# How long can you trust the valley-floor formula?

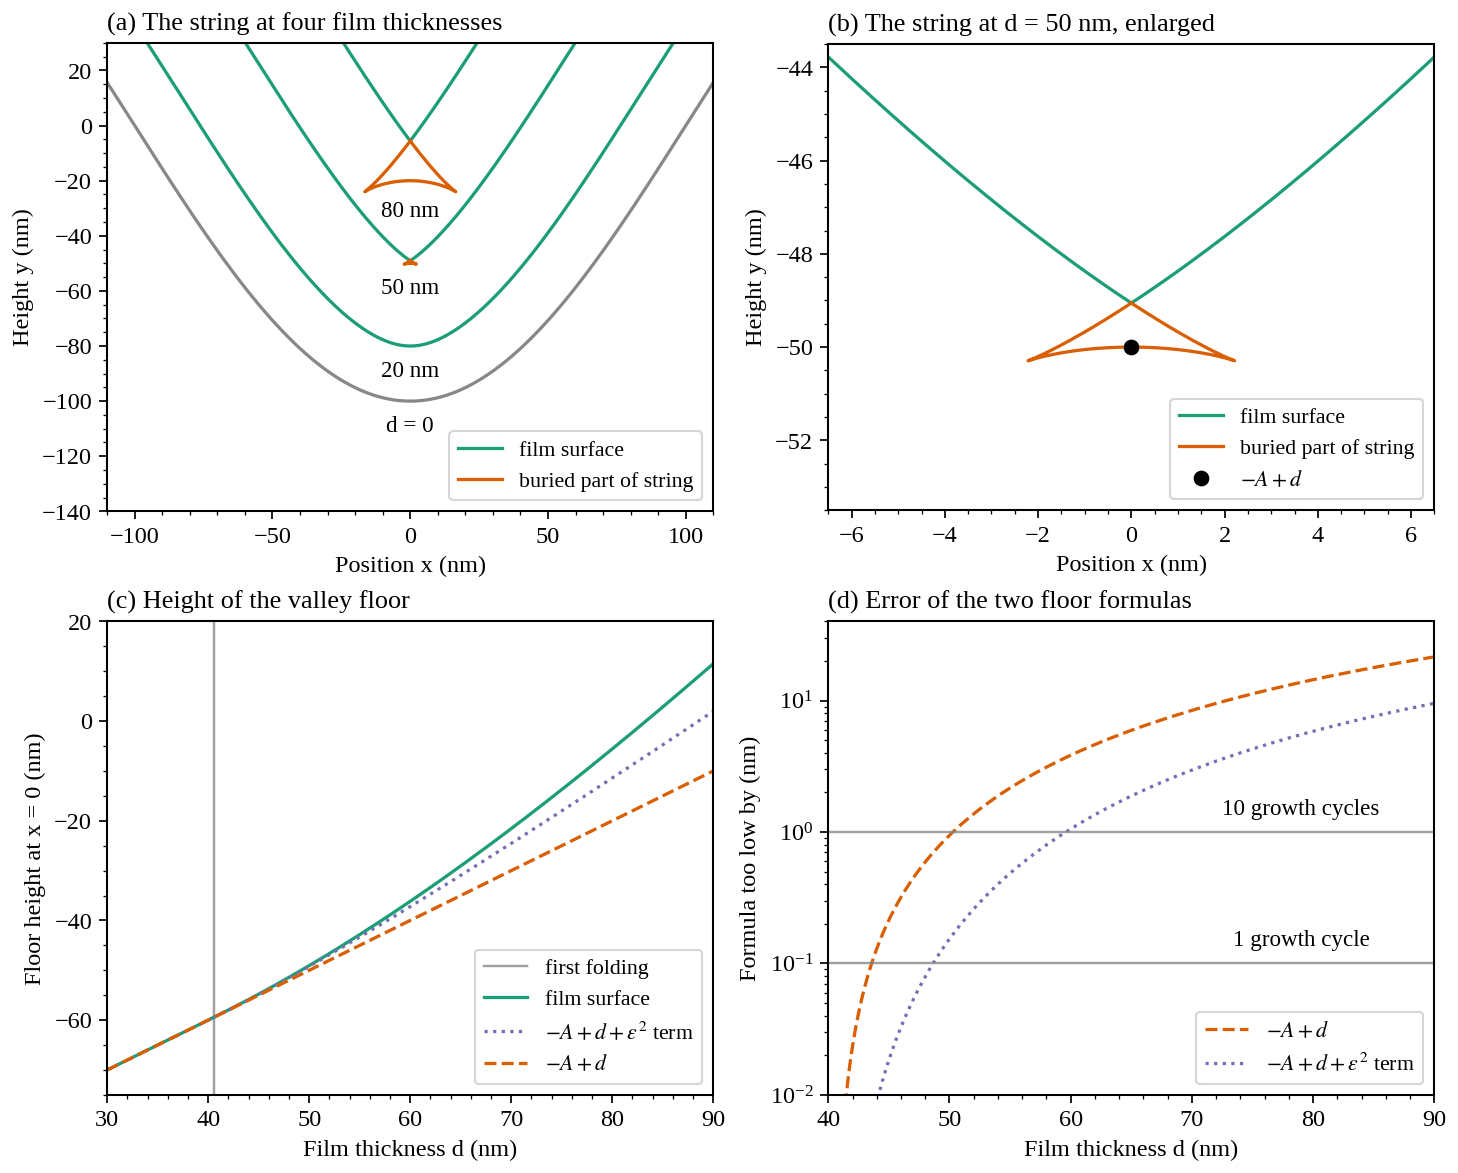

## Exercise

A film grows at the same speed along the local normal everywhere on the corrugated surface $y=-A\cos(2\pi x/L)$, with $A=100$ nm and $L=400$ nm. Each growth cycle adds 0.1 nm. The calculation moves every point of the starting surface a distance $d$ along its normal; the moved points form the "string".

The simplest formula for the valley floor is $y=-A+d$. A second formula adds a correction that starts as the square of $\varepsilon=d/d_f-1$, where $d_f$ is the thickness at which the string first folds.

1. In panel (b), find the valley floor. How far off is the simple formula?
2. Over what range of $d$ is the simple formula good to within one growth cycle? Within ten?
3. How far past $d_f$ does each range extend? Does their ratio fit an error that grows as $\varepsilon^2$?
4. You may be wrong by at most 1 nm. Which formula would you use at $d=55$ nm, and which at 70 nm?

## Solution

**1.** The floor is the corner where the two teal flanks meet, at about $-49.1$ nm. The black point is at $-50$ nm, so the formula is about 0.9 nm too low. That point lies inside film already deposited from the flanks. In panel (d), the dashed curve at 50 nm is indeed just below the 1 nm line.

**2.** Until the string folds, the bottom point simply rises by $d$, and the formula is exact. Folding starts when $d$ equals the radius of curvature at the valley bottom:

$$d_f=\frac{L^2}{4\pi^2A}=\frac{(400\ \text{nm})^2}{4\pi^2\times100\ \text{nm}}=40.5\ \text{nm},$$

which is the grey vertical line in panel (c). Beyond it, follow the dashed curve in panel (d) to its crossings with the horizontal lines:

- within one cycle: $0\le d\lesssim43.5$ nm
- within ten cycles: $0\le d\lesssim50.5$ nm

**3.** The ranges extend past folding by $43.5-40.5=3.0$ nm and $50.5-40.5=10.0$ nm. Their ratio is about 3.3. For an error proportional to $\varepsilon^2$, a tenfold larger tolerance should allow a $\sqrt{10}\approx3.2$ times larger excess thickness. The readings fit, given that each is good to about half a nanometre.

So the formula doesn't fail abruptly at the fold: a quadratic error has zero slope at its start, which gives some thickness for free.

**4.** At 55 nm the dashed curve is above the 1 nm line and the dotted one below it, so use the corrected formula. At 70 nm both are above the line. Neither will do, and the floor must be found from the actual crossing of the flanks, the teal curve in panel (c).

The dotted curve reaches the 1 nm line just before 60 nm, so the correction extends the usable range by roughly 9 nm. These limits belong to this corrugation; a more sharply curved valley bottom folds sooner.